\section{Upper bound on the curvature of a misfitting bilayer}

A substrate layer occupies $-h_s\le z\le 0$ and a film occupies $0\le z\le h_f$. The total thickness is $H=h_f+h_s$, and the ratio $h_f/h_s$ is arbitrary. The misfit strain $e\neq0$ is the equal biaxial strain that carries the stress-free substrate into the stress-free film; for a coherent film with lattice parameter $a_f$ on a substrate with lattice parameter $a_s$ it is $e=(a_f-a_s)/a_s$. Total strains in both layers are measured from the stress-free substrate, and tensile stress is positive. With $w$ the deflection of the interface along $z$, the curvature is $\kappa=-\partial^2w/\partial x^2$, so that $\kappa>0$ puts the film on the convex side.

The premises are the following.
\begin{enumerate}
\item[(i)] Each layer is homogeneous and linearly elastic, with a positive definite stiffness. It is isotropic, or cubic with its cube axes along $x$, $y$ and $z$. The misfit is uniform in the film.
\item[(ii)] The layers are bonded without slip, and the surfaces and the interface carry no stress of their own.
\item[(iii)] The bilayer is free of external loads. Its lateral dimensions are large compared with $H$, and the conditions at its edges are imposed on the resultant force and moment (Saint-Venant's principle).
\item[(iv)] Strains and deflections are small: the strain is linear in the displacement gradients, and $|e|\ll1$.
\end{enumerate}

\subsection*{Problem 1. Stress and strain in the layers}

Consider a state with $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon(z)$, no shear and $\sigma_{zz}=0$. Express the in-plane stress through $\varepsilon(z)$ and the stiffness constants $C_{11}$ and $C_{12}$ of each layer. Show that $\varepsilon(z)$ is linear in $z$, and find the shape of the interface.

\paragraph{Solution.}
Let $\theta(z)$ be 1 in the film and 0 in the substrate. The elastic part of the in-plane strain is $\varepsilon^{\mathrm{el}}=\varepsilon-e\theta$. Hooke's law gives
\begin{equation}
\sigma_{zz}=2C_{12}\varepsilon^{\mathrm{el}}+C_{11}\varepsilon^{\mathrm{el}}_{zz},\qquad
\sigma_{xx}=\sigma_{yy}=(C_{11}+C_{12})\varepsilon^{\mathrm{el}}+C_{12}\varepsilon^{\mathrm{el}}_{zz}.
\end{equation}
The condition $\sigma_{zz}=0$ fixes $\varepsilon^{\mathrm{el}}_{zz}=-2(C_{12}/C_{11})\varepsilon^{\mathrm{el}}$. The in-plane stress is then $\sigma=M\varepsilon^{\mathrm{el}}$, with the biaxial modulus
\begin{equation}\label{eq:M}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}.
\end{equation}
A positive definite stiffness makes each of the three factors in the last expression positive, so $M>0$. We write $M(z)=M_f$ in the film and $M(z)=M_s$ in the substrate.

All strain components are independent of $x$ and $y$, and the compatibility condition
\begin{equation}
\frac{\partial^2\varepsilon_{xx}}{\partial z^2}+\frac{\partial^2\varepsilon_{zz}}{\partial x^2}=2\frac{\partial^2\varepsilon_{xz}}{\partial x\,\partial z}
\end{equation}
reduces to $\varepsilon''(z)=0$ in each layer. The bonded layers share the in-plane strain and the deflection of the interface, so one linear function holds in both:
\begin{equation}\label{eq:stress}
\varepsilon(z)=\varepsilon_0+\kappa z,\qquad
\sigma(z)=M(z)\,[\varepsilon_0+\kappa z-e\theta(z)].
\end{equation}
Up to a rigid motion, the displacements are
\begin{equation}
u_x=(\varepsilon_0+\kappa z)x,\quad u_y=(\varepsilon_0+\kappa z)y,\quad
u_z=-\frac{\kappa}{2}(x^2+y^2)+\int_0^z\varepsilon_{zz}\,dz'.
\end{equation}
The interface therefore takes the shape $w=-\kappa(x^2+y^2)/2$, with the same curvature $\kappa$ in every direction. The stress \eqref{eq:stress} satisfies the equilibrium equations and leaves both faces free of traction. The edge conditions remain, and they fix $\varepsilon_0$ and $\kappa$.

\subsection*{Problem 2. Curvature for any thickness ratio}

Determine $\kappa$ from the edge conditions. Find its limit for a thin film.

\paragraph{Solution.}
By premise (iii) the force and the moment per unit length of edge vanish:
\begin{equation}
\int_{-h_s}^{h_f}\sigma\,dz=0,\qquad \int_{-h_s}^{h_f}\sigma z\,dz=0.
\end{equation}
The integrals of $M$, $Mz$ and $Mz^2$ over the thickness are, in this order,
\begin{equation}
A=M_fh_f+M_sh_s,\quad B=\frac{M_fh_f^2-M_sh_s^2}{2},\quad J=\frac{M_fh_f^3+M_sh_s^3}{3}.
\end{equation}
Inserting \eqref{eq:stress} gives two linear equations,
\begin{equation}\label{eq:system}
A\varepsilon_0+B\kappa=eM_fh_f,\qquad B\varepsilon_0+J\kappa=\tfrac12eM_fh_f^2.
\end{equation}
Elimination of $\varepsilon_0$ leaves
\begin{equation}\label{eq:elim}
(AJ-B^2)\,\kappa=eM_fh_f\left(\tfrac12Ah_f-B\right)=\tfrac12\,eM_fM_sh_fh_sH,
\end{equation}
where $Ah_f/2-B=M_sh_sH/2$ has been used. Multiplying out $Q=12(AJ-B^2)$ gives
\begin{equation}\label{eq:Q}
Q=M_f^2h_f^4+M_s^2h_s^4+M_fM_sh_fh_s\left(4h_f^2+6h_fh_s+4h_s^2\right).
\end{equation}
Every term is positive, so the system has one solution, with
\begin{equation}\label{eq:kappa}
\kappa=\frac{6eM_fM_sh_fh_sH}{Q}.
\end{equation}
The curvature has the sign of $e$: the layer with the larger stress-free size lies on the convex side.

For $h_f/h_s\to0$ at a fixed ratio of the moduli, $Q\to M_s^2h_s^4$ and $H\to h_s$. The leading term of \eqref{eq:kappa} is Stoney's formula,
\begin{equation}\label{eq:stoney}
\kappa_{\mathrm{St}}=\frac{6eM_fh_f}{M_sh_s^2}=-\frac{6\sigma_0h_f}{M_sh_s^2},
\end{equation}
in which $\sigma_0=-M_fe$ is the stress of the film on an unstrained substrate.

\subsection*{Problem 3. The bound}

Show that $|\kappa|$ has an upper bound that depends on $e$ and $H$ but on neither modulus. Find the condition for equality, and show that it can be met for every pair of moduli.

\paragraph{Solution.}
The first two terms of \eqref{eq:Q} form a square when $2M_fM_sh_f^2h_s^2$ is subtracted from them. Adding the same amount to the remaining terms turns the bracket into $4h_f^2+8h_fh_s+4h_s^2=4H^2$. Hence
\begin{equation}
Q=\left(M_fh_f^2-M_sh_s^2\right)^2+4M_fM_sh_fh_sH^2.
\end{equation}
Dividing the numerator and the denominator of \eqref{eq:kappa} by the last term gives
\begin{equation}\label{eq:eta}
\kappa=\frac{3e}{2H}\,\eta,\qquad \eta=\frac{1}{1+\Delta^2},\qquad
\Delta=\frac{M_fh_f^2-M_sh_s^2}{2H\sqrt{M_fM_sh_fh_s}}.
\end{equation}
Since $\Delta$ is real, $0<\eta\le1$. Under premises (i) to (iv), for every ratio of thicknesses and of moduli,
\begin{equation}\label{eq:bound}
|\kappa|\le\kappa_{\max}=\frac{3|e|}{2H}.
\end{equation}
Equality holds if and only if $\Delta=0$, that is,
\begin{equation}\label{eq:opt}
M_fh_f^2=M_sh_s^2.
\end{equation}
With the modulus ratio $m=M_f/M_s$ and the film fraction $\xi=h_f/H$, this condition reads $\sqrt m\,\xi=1-\xi$. Its solution
\begin{equation}\label{eq:xi}
\xi_*=\frac{1}{1+\sqrt m}
\end{equation}
lies between 0 and 1 for every $m>0$. The moduli thus set the position of the maximum, at which the stiffer layer is the thinner one, while its height is the same for all of them.

The peak of the curvature shifts toward thinner films as the film becomes stiffer, but it always just touches the bound. The figure shows this with $\eta=|\kappa|/\kappa_{\max}$ from \eqref{eq:eta}, plotted against $\xi$ at fixed $e$ and $H$. For $m=1/9$, $1$ and $9$ the maxima lie at $\xi_*=3/4$, $1/2$ and $1/4$, respectively.

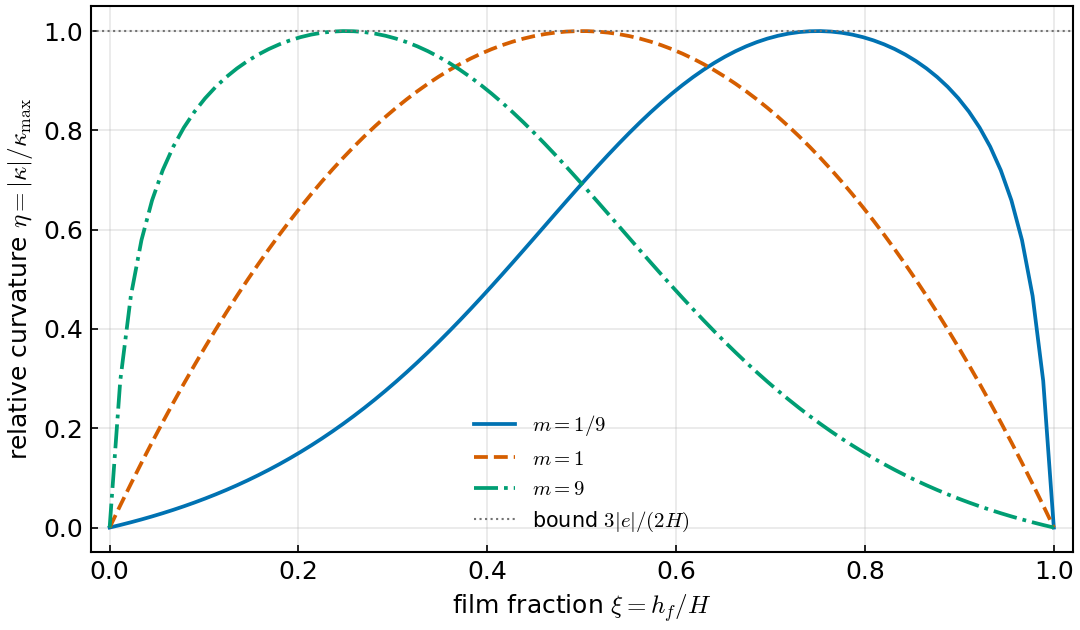

Solved for the misfit, the bound states that a bilayer with radius of curvature $R=1/|\kappa|$ has
\begin{equation}\label{eq:emin}
|e|\ge\frac{2H}{3R},
\end{equation}
whatever the moduli and the position of the interface.

\subsection*{Problem 4. Stress and energy at the bound}

(a) Interpret condition \eqref{eq:opt} and find the stress profile when it holds. (b) A bilayer is first held flat but allowed to expand in its plane, and is then allowed to bend. What fraction of its elastic energy can bending release?

\paragraph{Solution.}
(a) Define the neutral plane $z=z_n$ by $\int M(z)(z-z_n)\,dz=0$, so that pure bending about it produces no net force. Then $z_n=B/A$. Condition \eqref{eq:opt} is $B=0$: the curvature reaches its bound when the neutral plane coincides with the interface.

In that case $M_fh_f/(M_sh_s)=h_s/h_f$, and the first of equations \eqref{eq:system} gives $\varepsilon_0=eM_fh_f/A=eh_s/H$. With $\kappa=3e/(2H)$, the stresses in the substrate and in the film are
\begin{equation}\label{eq:profile}
\sigma_s(z)=\frac{M_se}{H}\left(\frac{3z}{2}+h_s\right),\qquad
\sigma_f(z)=\frac{M_fe}{H}\left(\frac{3z}{2}-h_f\right).
\end{equation}
In each layer the stress at the free face is opposite in sign to that at the interface and half as large. The stress vanishes at $z=-2h_s/3$ and at $z=2h_f/3$, two planes a distance $2H/3$ apart. The total strain is 0 on the first of them and $e$ on the second, so its gradient is $e/(2H/3)$, which accounts for the factor $3/2$ in \eqref{eq:bound}.

(b) Put $\zeta=z-z_n$ and take the trial strain $\varepsilon_n+k\zeta$, with $k$ a trial curvature. The integrals needed are $\int M\zeta\,dz=0$ and
\begin{equation}\label{eq:DK}
D=\int M\zeta^2\,dz=\frac{Q}{12A},\qquad
\int M\theta\zeta\,dz=\frac{KH}{2},\qquad K=\frac{M_fM_sh_fh_s}{A},
\end{equation}
where the second follows from the last equality in \eqref{eq:elim}. Each of the two in-plane directions contributes $\sigma\varepsilon^{\mathrm{el}}/2$ to the energy density. The energy per unit area is therefore
\begin{equation}
\begin{split}
U&=\int M\,(\varepsilon_n+k\zeta-e\theta)^2\,dz\\
&=A\left(\varepsilon_n-\frac{eM_fh_f}{A}\right)^2+Ke^2-KeHk+Dk^2.
\end{split}
\end{equation}
Free expansion in the plane removes the first term, and the flat bilayer is left with $U_{\mathrm{flat}}=Ke^2$. The minimum over $k$ lies at
\begin{equation}\label{eq:kD}
k=\frac{KeH}{2D}=\kappa,
\end{equation}
in agreement with \eqref{eq:kappa}, and has the value $U_{\min}=Ke^2-KeH\kappa/2$. The fraction released is
\begin{equation}
\frac{U_{\mathrm{flat}}-U_{\min}}{U_{\mathrm{flat}}}=\frac{\kappa H}{2e}=\frac34\,\eta\le\frac34.
\end{equation}
The bound on the curvature is thus equivalent to the statement that at least one quarter of the energy of the flat bilayer remains after bending.

\subsection*{Problem 5. Width of the maximum}

Show that $\eta$ has a single maximum as a function of $\xi$, and expand $\eta$ about it. How close to the bound is a bilayer of equal thicknesses whose moduli differ by at most a factor of 2?

\paragraph{Solution.}
In terms of $m$ and $\xi$,
\begin{equation}
\Delta=\frac{m\xi^2-(1-\xi)^2}{2\sqrt{m\xi(1-\xi)}}
=\frac12\left[\sqrt{\frac{m\xi^3}{1-\xi}}-\sqrt{\frac{(1-\xi)^3}{m\xi}}\right].
\end{equation}
As $\xi$ runs from 0 to 1, the first root rises from 0 to infinity and the second falls from infinity to 0. Hence $\Delta$ increases strictly from $-\infty$ to $+\infty$. The factor $\eta$ rises from 0 to 1 at $\xi_*$ and falls back to 0, and every nonzero curvature below the bound is produced by two film fractions.

At $\xi_*$ the numerator $m\xi^2-(1-\xi)^2$ vanishes, and its derivative is $2m\xi_*+2(1-\xi_*)=2\sqrt m$. The slope of $\Delta$ there is $[\xi_*(1-\xi_*)]^{-1/2}$, so that
\begin{equation}\label{eq:width}
\eta=1-\frac{(\xi-\xi_*)^2}{\xi_*(1-\xi_*)}+O\!\left((\xi-\xi_*)^3\right).
\end{equation}
To this order, a shift $\delta h$ of the interface at fixed $H$ lowers the curvature by the fraction $\delta h^2/(h_f^*h_s^*)$, where $h_f^*=\xi_*H$ and $h_s^*=H-h_f^*$.

For $\xi=1/2$ one has $\Delta^2=(m-1)^2/(16m)$ and
\begin{equation}
\eta=\frac{16m}{m^2+14m+1}.
\end{equation}
This expression is unchanged by $m\to1/m$ and decreases as $m$ grows beyond 1. For $1/2\le m\le2$ it follows that $\eta\ge32/33$.

\subsection*{Problem 6. The premises for a ribbon}

A ribbon has length $L$ along $x$ and width $b\ll L$ along $y$. (a) Find the lengthwise stretching that accompanies equal curvatures in both directions and that premise (iv) omits. (b) Replace premise (iii) by letting moments along the long edges hold the ribbon straight across its width, with the in-plane forces still zero. Find the bound on the lengthwise curvature if both layers have the same Poisson ratio $\nu=C_{12}/(C_{11}+C_{12})$.

\paragraph{Solution.}
(a) Lay the ribbon on a sphere of radius $1/|\kappa|$ with its centre line along a great circle. A lengthwise fibre at distance $y$ from the centre line is shorter than that line by the factor $\cos\kappa y$, which is $1-\kappa^2y^2/2$ to second order. The net lengthwise force vanishes, so the mean of this strain over the width must be subtracted. The mean of $y^2$ is $b^2/12$, and the additional strain is
\begin{equation}
\delta\varepsilon(y)=-\frac{\kappa^2}{2}\left(y^2-\frac{b^2}{12}\right).
\end{equation}
Its magnitude is largest at the edges $y=\pm b/2$, where it equals $\kappa^2b^2/12$. Relative to the bending strain $|\kappa|H$ across the thickness, and with \eqref{eq:bound}, this is
\begin{equation}\label{eq:Lambda}
\Lambda=\frac{|\kappa|\,b^2}{12H}\le\frac{|e|\,b^2}{8H^2}.
\end{equation}
For a ribbon we accordingly take premise (iv) to mean $\Lambda\ll1$, together with a small end slope, $|\kappa|L/2\ll1$.

(b) For unequal in-plane strains, elimination of $\varepsilon_{zz}^{\mathrm{el}}$ as in Problem 1 gives
\begin{equation}
\sigma_{xx}=\frac{M}{1+\nu}\left(\varepsilon^{\mathrm{el}}_{xx}+\nu\,\varepsilon^{\mathrm{el}}_{yy}\right).
\end{equation}
Let the total strains along $x$ and $y$ have the gradients $\kappa_x$ and $\kappa_y$ through the thickness. Their uniform parts contribute no moment about the neutral plane. By \eqref{eq:DK}, the moment on the free ends vanishes when
\begin{equation}
\int\sigma_{xx}\zeta\,dz=D\,\frac{\kappa_x+\nu\kappa_y}{1+\nu}-\frac{KeH}{2}=0.
\end{equation}
With \eqref{eq:kD} this becomes $\kappa_x+\nu\kappa_y=(1+\nu)\kappa$, where $\kappa$ is the curvature of the free bilayer. Setting $\kappa_y=0$ yields
\begin{equation}\label{eq:cyl}
\kappa_x=(1+\nu)\kappa,\qquad |\kappa_x|\le\frac{3(1+\nu)|e|}{2H},
\end{equation}
with equality again under condition \eqref{eq:opt}. For $\nu>0$ the ribbon held straight can exceed \eqref{eq:bound}, so freedom to bend in both directions is a necessary premise of that bound.

\subsection*{Problem 7. A released SiGe/Si ribbon}

A SiGe/Si ribbon of total thickness $H=40$~nm, width $b=300$~nm and length $L=1000$~nm is released from its support. Its normal is [001] and its long axis is [100]. For the Si layer use the compiled values $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa (Oses 2018). Represent the SiGe by a coherent model film with an assumed biaxial modulus $M_f=170$~GPa and an assumed misfit $e=0.5\,\%$; the results below are those of this model.

(a) Find the smallest radius of curvature, the thicknesses that give it, and the shift of the interface that costs $1\,\%$ of the curvature. (b) Compare other divisions of the thickness with the bound and with Stoney's formula. (c) Find the stresses at the optimum and evaluate the small parameters of Problem 6. (d) Suppose that a radius of $4.5~\mu$m is read for a ribbon of this thickness. What follows for its misfit?

\paragraph{Solution.}
(a) The bound \eqref{eq:bound} requires no elastic constant:
\begin{equation}
\kappa_{\max}=0.188~\mu\mathrm{m}^{-1},\qquad
R_{\min}=\frac{2H}{3|e|}=5.33~\mu\mathrm{m}.
\end{equation}
Since $e>0$, the SiGe film lies on the convex side. Equation \eqref{eq:M} gives $M_s=180.2$~GPa, so that $m=0.943$. By \eqref{eq:xi} the bound is reached at
\begin{equation}
h_f^*=20.3~\mathrm{nm},\qquad h_s^*=19.7~\mathrm{nm}.
\end{equation}
According to \eqref{eq:width}, the curvature falls by $1\,\%$ when the interface is moved by $2.0$~nm in either direction.

(b) Equations \eqref{eq:eta} and \eqref{eq:stoney}, with $h_s=H-h_f$, give the following values.
\begin{center}
\begin{tabular}{cccc}
\hline
$h_f$ (nm) & $\eta=\kappa/\kappa_{\max}$ & $R$ ($\mu$m) & $\kappa_{\mathrm{St}}/\kappa_{\max}$\\
\hline
5 & 0.4226 & 12.6 & 0.616\\
10 & 0.7362 & 7.24 & 1.68\\
20 & 0.9998 & 5.33 & 7.55\\
30 & 0.7635 & 6.99 & 45.3\\
\hline
\end{tabular}
\end{center}
In the last three rows the thin-film formula gives a curvature above the bound, which no free bilayer of this thickness and misfit can have under premises (i) to (iv). The ribbon with equal layers comes within one part in a thousand of the bound. By Problem 5, its radius stays between $5.33$ and $5.50~\mu$m for any film modulus from half to twice that of the Si layer.

(c) At the optimum, \eqref{eq:profile} gives a stress in the Si that runs from $-222$~MPa at the free face to $444$~MPa at the interface. In the film it runs from $-431$~MPa at the interface to $216$~MPa at the free face, compared with the uniform $\sigma_0=-850$~MPa on an unstrained substrate. The end slope is $\kappa_{\max}L/2=0.094$, and \eqref{eq:Lambda} gives $\Lambda=0.035$. Both are below one tenth, and by \eqref{eq:bound} neither is larger for any other division of the thickness. The middle of the ribbon stands $\kappa_{\max}L^2/8=23.4$~nm above the chord joining its ends.

(d) The supposed radius is smaller than $R_{\min}$, so no choice of moduli or layer thicknesses reproduces it for a free ribbon with the assumed misfit. For a ribbon held straight across its width, assume that the film shares the value $\nu=0.279$ computed for the Si layer. Equation \eqref{eq:cyl} then allows radii down to $4.17~\mu$m, a range that includes the reading. If instead the ribbon is free and obeys premises (i) to (iv), inequality \eqref{eq:emin} shows that its misfit satisfies
\begin{equation}
|e|\ge\frac{2H}{3R}=0.593\,\%.
\end{equation}